\section*{Ramp functions: a two-function model of the carbon 1s core}

\subsection*{Conventions}

I work in atomic units, with lengths in bohr and energies in hartree, so that $1-r$ is a pure number. The nucleus is a fixed point charge $Z$ at the origin, and the electrons are nonrelativistic. The spherical harmonics are orthonormal on the unit sphere, with $Y_{00}=(4\pi)^{-1/2}$. For integers $n\ge 2$ and $l\ge 0$ I define the unnormalised ramp $P$ and the normalised ramp $R$ by
\begin{equation}\label{eq:def}
P_{nlm}(\mathbf r)=
\begin{cases}
(1-r)^n\,r^l\,Y_{lm}(\theta,\phi), & r\le 1,\\
0, & r>1,
\end{cases}
\qquad R_{nlm}=N_{nl}P_{nlm}.
\end{equation}
I call $n$ the degree. Since $n\ge 2$, the function and its gradient are continuous at $r=1$, and an integration by parts leaves no surface term there.

By a core function of R-31G type I mean a combination of one $s$ ramp and one $s$ Gaussian on the same nucleus, in a basis whose other functions are Gaussians. I first derive the norm, the product rule and the cusp condition in general, and then follow all three through one such core function for carbon.

\subsection*{The general statements}

\paragraph{Norm.} Integrating by parts $q$ times gives, for non-negative integers $p$ and $q$,
\begin{equation}\label{eq:beta}
I(p,q)=\int_0^1(1-r)^p\,r^q\,dr=\frac{p!\,q!}{(p+q+1)!}.
\end{equation}
The angular part of the norm is one, and the radial part, with the volume factor $r^2$, is $I(2n,2l+2)$. Hence
\begin{equation}\label{eq:norm}
N_{nl}^2=\frac{(2n+2l+3)!}{(2n)!\,(2l+2)!}.
\end{equation}

\paragraph{Products.} Two ramps on the same centre share their support, and their factors $(1-r)^{n_1}$ and $(1-r)^{n_2}$ combine by adding the degrees. For the angular factors I use the Gaunt expansion
\begin{equation}
Y_{l_1m_1}Y_{l_2m_2}=\sum_L C_L\,Y_{LM},\qquad
C_L=\int Y_{LM}^*\,Y_{l_1m_1}Y_{l_2m_2}\,d\Omega ,
\end{equation}
where $M=m_1+m_2$, $|l_1-l_2|\le L\le l_1+l_2$, $L\ge|M|$, and $l_1+l_2-L$ is even. A ramp of angular momentum $L$ takes up $r^L$ out of the available $r^{l_1+l_2}$. I write the remaining power as $[1-(1-r)]^{l_1+l_2-L}$ and expand it binomially:
\begin{equation}\label{eq:prod}
P_{n_1l_1m_1}P_{n_2l_2m_2}
=\sum_L C_L\sum_{j=0}^{l_1+l_2-L}(-1)^j\binom{l_1+l_2-L}{j}P_{n_1+n_2+j,\,L,\,M}.
\end{equation}
The product of two concentric ramps is therefore a finite sum of ramps. If one factor is an $s$ ramp, the sum has a single term. For two $p_z$ ramps, with $\nu=n_1+n_2$, it has four:
\begin{equation}
P_{n_110}P_{n_210}
=\frac{P_{\nu,0,0}-2P_{\nu+1,0,0}+P_{\nu+2,0,0}}{\sqrt{4\pi}}+\frac{P_{\nu,2,0}}{\sqrt{5\pi}}.
\end{equation}
Closure is thus a property of the linear span of the ramps.

\paragraph{Cusp.} The one-electron Hamiltonian
\begin{equation}\label{eq:h}
h=-\tfrac12\nabla^2-\frac{Z}{r}
\end{equation}
commutes with averaging over directions. I take an orbital with $\psi(0)\ne0$ whose spherical average has the expansion $\bar\psi=\psi(0)(1+a_1r+a_2r^2+\dots)$. With $\nabla^2\bar\psi=\bar\psi''+2\bar\psi'/r$, its local energy is
\begin{equation}\label{eq:local}
E_{\rm loc}(r)=\frac{h\bar\psi}{\bar\psi}=-\frac{a_1+Z}{r}+a_1^2-3a_2+O(r).
\end{equation}
For an eigenfunction this is constant, so $a_1=-Z$, which is Kato's cusp condition.

The Coulomb and exchange terms of a Fock operator leave the condition unchanged if the orbitals are bounded and normalised. Each term contains the integral of a product of two orbitals against $1/|\mathbf r-\mathbf r'|$. The part with $|\mathbf r-\mathbf r'|<1$ is bounded because the singularity is integrable, and the rest is bounded by the Cauchy--Schwarz inequality. These terms therefore add nothing to the coefficient of $1/r$.

Now I write $R=R_{n00}$. From $(1-r)^n=1-nr+\dots$ I get $R'(0)/R(0)=-n$. Let $\psi=cR+\chi$, where $\chi$ is a finite sum of Gaussians on any centres. Since $\chi$ is smooth, its linear Taylor term averages to zero over a sphere, and $\bar\psi'(0)=-cnR(0)$. The cusp condition holds if and only if
\begin{equation}\label{eq:cusp}
c\,n\,R(0)=Z\,\psi(0),\qquad \psi(0)=cR(0)+\chi(0).
\end{equation}
In words, the ramp has to supply the fraction $Z/n$ of the orbital's value at the nucleus.

\subsection*{The smallest model}

I keep one electron in the Hamiltonian \eqref{eq:h}, with $Z=6$ for carbon. This removes screening and gives me a known reference, the hydrogenic ground state
\begin{equation}
\psi_0=(Z^3/\pi)^{1/2}e^{-Zr},\qquad E_0=-Z^2/2 .
\end{equation}
A single $s$ Gaussian has zero slope at the nucleus and cannot meet the cusp condition. A single $s$ ramp meets it if $n=Z$, whatever its coefficient. Two functions are thus the smallest basis in which \eqref{eq:cusp} is a condition on the coefficients. I take
\begin{equation}
\psi=cR+dG,\qquad G=N_G\,e^{-\alpha r^2}Y_{00},
\end{equation}
with real $c>0$ and $d$. Equation \eqref{eq:norm} at $l=0$ and the Gaussian integral give the normalisation constants
\begin{equation}
N_R^2\equiv N_{n0}^2=(n+1)(2n+1)(2n+3),\qquad
N_G^2=\frac{4(2\alpha)^{3/2}}{\sqrt\pi}.
\end{equation}
The degree $n=7$ and the exponent $\alpha=4.5$ bohr$^{-2}$ are assumed parameters, and the numbers below belong to this model. They give $N_R=45.166$ and $N_G=7.8059$. Multiplying by $Y_{00}$, I find $R(0)=12.741$ and $G(0)=2.2020$ in bohr$^{-3/2}$.

After normalisation one free parameter remains. I use either the coefficient ratio $t=d/c$ or the ratio of the two amplitudes at the nucleus,
\begin{equation}
b=\frac{dG(0)}{cR(0)}=t\,\frac{N_G}{N_R}.
\end{equation}
Inside the unit sphere the orbital and its cusp exponent $\zeta$ are then
\begin{equation}\label{eq:zeta}
\psi=cR(0)\left[(1-r)^n+b\,e^{-\alpha r^2}\right],\qquad
\zeta\equiv-\frac{\psi'(0)}{\psi(0)}=\frac{n}{1+b}.
\end{equation}

\subsection*{Matrix elements in closed form}

For the ramp I write the kinetic energy as half the integral of the squared gradient, which is $\tfrac12N_R^2n^2I(2n-2,2)$. The mean of $1/r$ is $N_R^2I(2n,1)=n+\tfrac32$. Together with the corresponding Gaussian integrals this gives
\begin{align}
H_{RR}&=\frac{n(n+1)(2n+3)}{2(2n-1)}-Z\left(n+\tfrac32\right),\label{eq:hrr}\\
H_{GG}&=\frac{3\alpha}{2}-2Z\sqrt{\frac{2\alpha}{\pi}}.\label{eq:hgg}
\end{align}
The mixed integrals stop at $r=1$. Expanding $(1-r)^n$ and substituting $s=\alpha r^2$ in each term, I obtain
\begin{equation}
K_q=\int_0^1(1-r)^n r^q e^{-\alpha r^2}dr
=\sum_{k=0}^{n}(-1)^k\binom nk\frac{\gamma\left(\frac{k+q+1}{2},\alpha\right)}{2\,\alpha^{(k+q+1)/2}},
\end{equation}
where $\gamma(u,x)=\int_0^x s^{u-1}e^{-s}ds$ is the lower incomplete gamma function. I let the kinetic operator act on the Gaussian, using $-\tfrac12\nabla^2e^{-\alpha r^2}=(3\alpha-2\alpha^2r^2)e^{-\alpha r^2}$. The overlap and the coupling are
\begin{equation}
S=N_RN_GK_2,\qquad
H_{RG}=N_RN_G\left(3\alpha K_2-2\alpha^2K_4-ZK_1\right).
\end{equation}
Their values are $S=0.68836$ and, in hartree,
\begin{equation}
H_{RR}=-14.3846,\qquad H_{GG}=-13.5608,\qquad H_{RG}=-16.3696.
\end{equation}
For any ratio $t$ the normalised coefficients and the energy follow from
\begin{equation}\label{eq:energy}
c=\frac{1}{\sqrt{1+2tS+t^2}},\qquad d=tc,\qquad
E(t)=\frac{H_{RR}+2tH_{RG}+t^2H_{GG}}{1+2tS+t^2}.
\end{equation}

\subsection*{First solution: the cusp fixes the mixing}

Setting $\zeta=Z$ in \eqref{eq:zeta} gives
\begin{equation}
b_{\rm c}=\frac nZ-1,\qquad t_{\rm c}=\left(\frac nZ-1\right)\frac{N_R}{N_G}.
\end{equation}
The amplitude ratio $b_{\rm c}$ does not depend on $\alpha$. The Gaussian enters with the sign of the ramp for $n>Z$, drops out for $n=Z$, and enters with the opposite sign for $n<Z$. In my model $b_{\rm c}=1/6$, and \eqref{eq:energy} gives
\begin{equation}
c=0.55405,\qquad d=0.53430,\qquad E_{\rm c}=-17.9788\ \text{hartree}.
\end{equation}
The value at the nucleus is $\psi(0)=8.2358$ bohr$^{-3/2}$. The two sides of the general condition \eqref{eq:cusp} are, in atomic units,
\begin{equation}
cnR(0)=49.415,\qquad Z\psi(0)=49.415.
\end{equation}
The ramp supplies $6/7$ of $\psi(0)$, which is the required fraction $Z/n$.

The pole in \eqref{eq:local} is now absent. To find what remains at the nucleus, I expand \eqref{eq:zeta} to second order and insert $b_{\rm c}$:
\begin{equation}
a_2=\frac{\tfrac12n(n-1)-\alpha b_{\rm c}}{1+b_{\rm c}}
=\frac{Z(n-1)}{2}-\frac{\alpha(n-Z)}{n},\qquad
E_{\rm loc}(0)=Z^2-3a_2 .
\end{equation}
This gives $E_{\rm loc}(0)=-16.071$ hartree, which lies above the mean energy $E_{\rm c}$. The local energy is finite at the nucleus but is not constant, so this orbital has the right cusp without being an eigenfunction of $h$.

\subsection*{Second solution: the energy fixes the mixing}

If I minimise $E(t)$ instead, the stationarity conditions form a generalised eigenvalue problem of order two. Its determinant vanishes when $AE^2-BE+C=0$, with
\begin{equation}
A=1-S^2,\qquad B=H_{RR}+H_{GG}-2SH_{RG},\qquad C=H_{RR}H_{GG}-H_{RG}^2 .
\end{equation}
The lower root and its coefficient ratio are
\begin{equation}
E_{\rm v}=\frac{B-\sqrt{B^2-4AC}}{2A},\qquad
t_{\rm v}=-\frac{H_{RR}-E_{\rm v}}{H_{RG}-SE_{\rm v}}.
\end{equation}
I find $E_{\rm v}=-17.9841$ hartree, $c=0.57207$, $d=0.51605$ and $b=0.15590$. The two sides of \eqref{eq:cusp} are now
\begin{equation}
cnR(0)=51.022,\qquad Z\psi(0)=50.551.
\end{equation}
Their ratio is $\zeta/Z$, and $\zeta=6.056$ exceeds $Z$ by 0.93 per cent. By \eqref{eq:local} the local energy diverges at the nucleus as $(\zeta-Z)/r$. The model thus shows that a ramp in the basis makes the cusp attainable, and that minimising the energy need not attain it.

The local energies $h\psi/\psi$ of the two solutions part near the nucleus: with the cusp imposed the curve levels off towards -16.071 hartree, while with the energy minimised it rises as $(\zeta-Z)/r$. Both are plotted against $r$ on a logarithmic scale, for $Z=6$, $n=7$ and $\alpha=4.5$ bohr$^{-2}$. Farther out they nearly coincide and swing about the constant value $E_0$ that the hydrogenic ground state has at every radius.

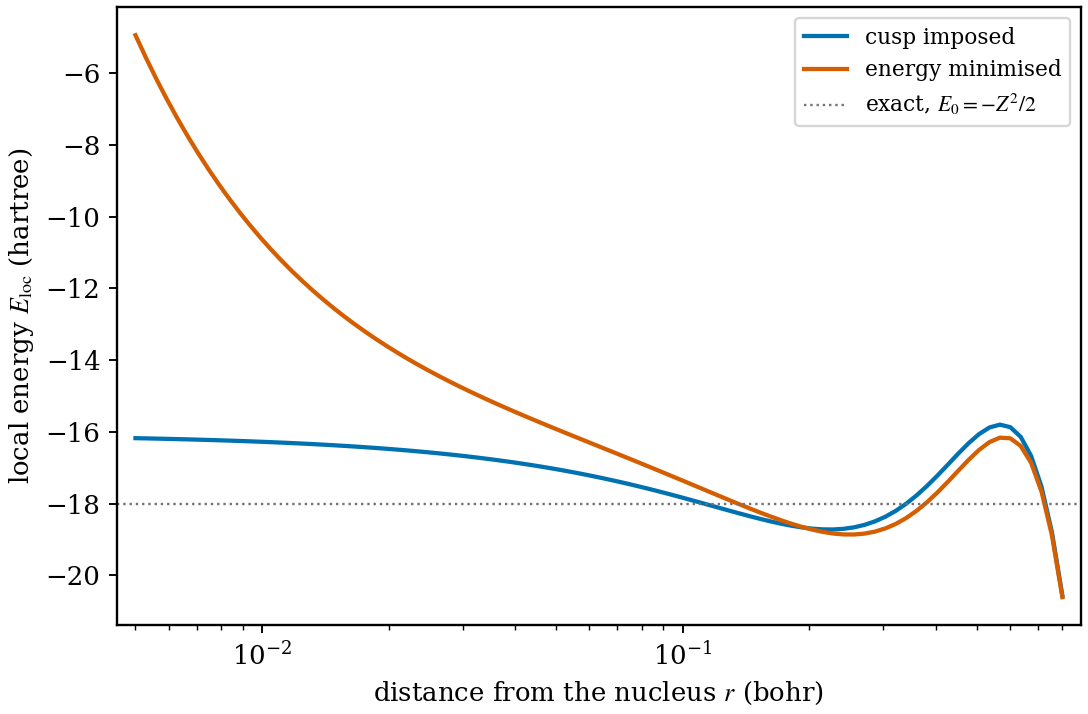

For comparison I add the two one-function cases. Minimising \eqref{eq:hgg} gives the best single Gaussian, with $\alpha=8Z^2/(9\pi)$ and energy $-4Z^2/(3\pi)$. The single ramp with the right cusp has the energy \eqref{eq:hrr} at $n=Z$.

\begin{center}
\begin{tabular}{lccc}
\hline
Orbital & $\zeta$ (bohr$^{-1}$) & $\psi(0)$ (bohr$^{-3/2}$) & $E$ (hartree)\\
\hline
Best single Gaussian & $0$ & $4.064$ & $-15.2789$\\
Single ramp, $n=Z$ & $6$ & $10.422$ & $-16.3636$\\
Ramp and Gaussian, cusp imposed & $6$ & $8.236$ & $-17.9788$\\
Ramp and Gaussian, energy minimised & $6.056$ & $8.425$ & $-17.9841$\\
Hydrogenic ground state & $6$ & $8.292$ & $-18.0000$\\
\hline
\end{tabular}
\end{center}

The order $E_0<E_{\rm v}<E_{\rm c}$ agrees with the variational theorem, and both two-function energies lie below both one-function energies. The minimised energy lies 0.0159 hartree above $E_0$, and imposing the cusp costs a further 0.0053 hartree.

\subsection*{Closure in the model density}

The density of the orbital with the imposed cusp is
\begin{equation}
\rho=c^2R^2+2cd\,RG+d^2G^2 .
\end{equation}
The three terms hold the fractions $c^2=0.3070$, $2cdS=0.4075$ and $d^2=0.2855$ of the electron. The last term is a Gaussian of exponent $2\alpha$. The middle term is not a polynomial in $r$ on the unit interval, so it is not a finite sum of ramps. The first term is the case $l_1=l_2=0$ of \eqref{eq:prod}, a single ramp of twice the degree:
\begin{equation}\label{eq:square}
R^2=\kappa\,R_{2n,0,0},\qquad
\kappa=\frac{N_{n0}^2}{\sqrt{4\pi}\,N_{2n,0}}=4.9556.
\end{equation}

I can check this against the cusp. A ramp of degree $2n$ has logarithmic slope $-2n$, the mixed term has $-n$, and the Gaussian term has zero. Therefore
\begin{equation}
\rho'(0)=-2nc^2R(0)^2-2n\,cd\,R(0)G(0)=-2\,cnR(0)\,\psi(0)=-2Z\rho(0),
\end{equation}
where the last step uses \eqref{eq:cusp}. This is the logarithmic slope of the hydrogenic density $\psi_0^2$.

Closure also reduces the two-electron integral over four ramps to \eqref{eq:beta}. Let $V$ be the Coulomb potential of the unit charge distribution $R^2$. By Gauss's law $V=1/r$ for $r\ge1$. Inside, \eqref{eq:square} turns Poisson's equation into $(rV)''=-N_R^2\,r(1-r)^{2n}$. Integrating twice inward from $r=1$, where $rV=1$ and $(rV)'=0$, I get
\begin{equation}
V(r)=\frac{1-(1-r)^{2n+2}\left[1+\left(n+\tfrac12\right)r\right]}{r},\qquad r\le1 .
\end{equation}
The numerator vanishes at the origin, so $V$ is a polynomial there, and $V(0)=n+\tfrac32$ reproduces the mean of $1/r$ used in \eqref{eq:hrr}. The repulsion of the distribution $R^2$ with itself is
\begin{align}
(RR|RR)&=\int R^2V\,d^3r
=N_R^2\left[I(2n,1)-I(4n+2,1)-\left(n+\tfrac12\right)I(4n+2,2)\right]\nonumber\\
&=\frac{(2n+3)^2(5n+4)}{2(4n+3)(4n+5)},
\end{align}
which is 5.5088 hartree for my degree. It enters the Coulomb integral of a doubly occupied orbital $\psi$ with the weight $c^4$.

\subsection*{From the model back to the full basis}

The norm \eqref{eq:norm} and the product rule \eqref{eq:prod} follow from the definition \eqref{eq:def}, with a common centre and a common radius for the product. They contain neither $Z$ nor $\alpha$ and carry over unchanged to a larger basis. The cusp condition \eqref{eq:cusp} involves the whole orbital through $\psi(0)$. Suppose I freeze the ratio $t_{\rm c}$ in the core function $\psi$ and add valence Gaussians whose total amplitude at the nucleus is $\delta$. The slope of the spherical average stays $-Z\psi(0)$ while the value becomes $\psi(0)+\delta$, so
\begin{equation}
\zeta=\frac{Z}{1+\delta/\psi(0)}.
\end{equation}
The enlarged orbital keeps the Kato cusp if and only if $\delta=0$.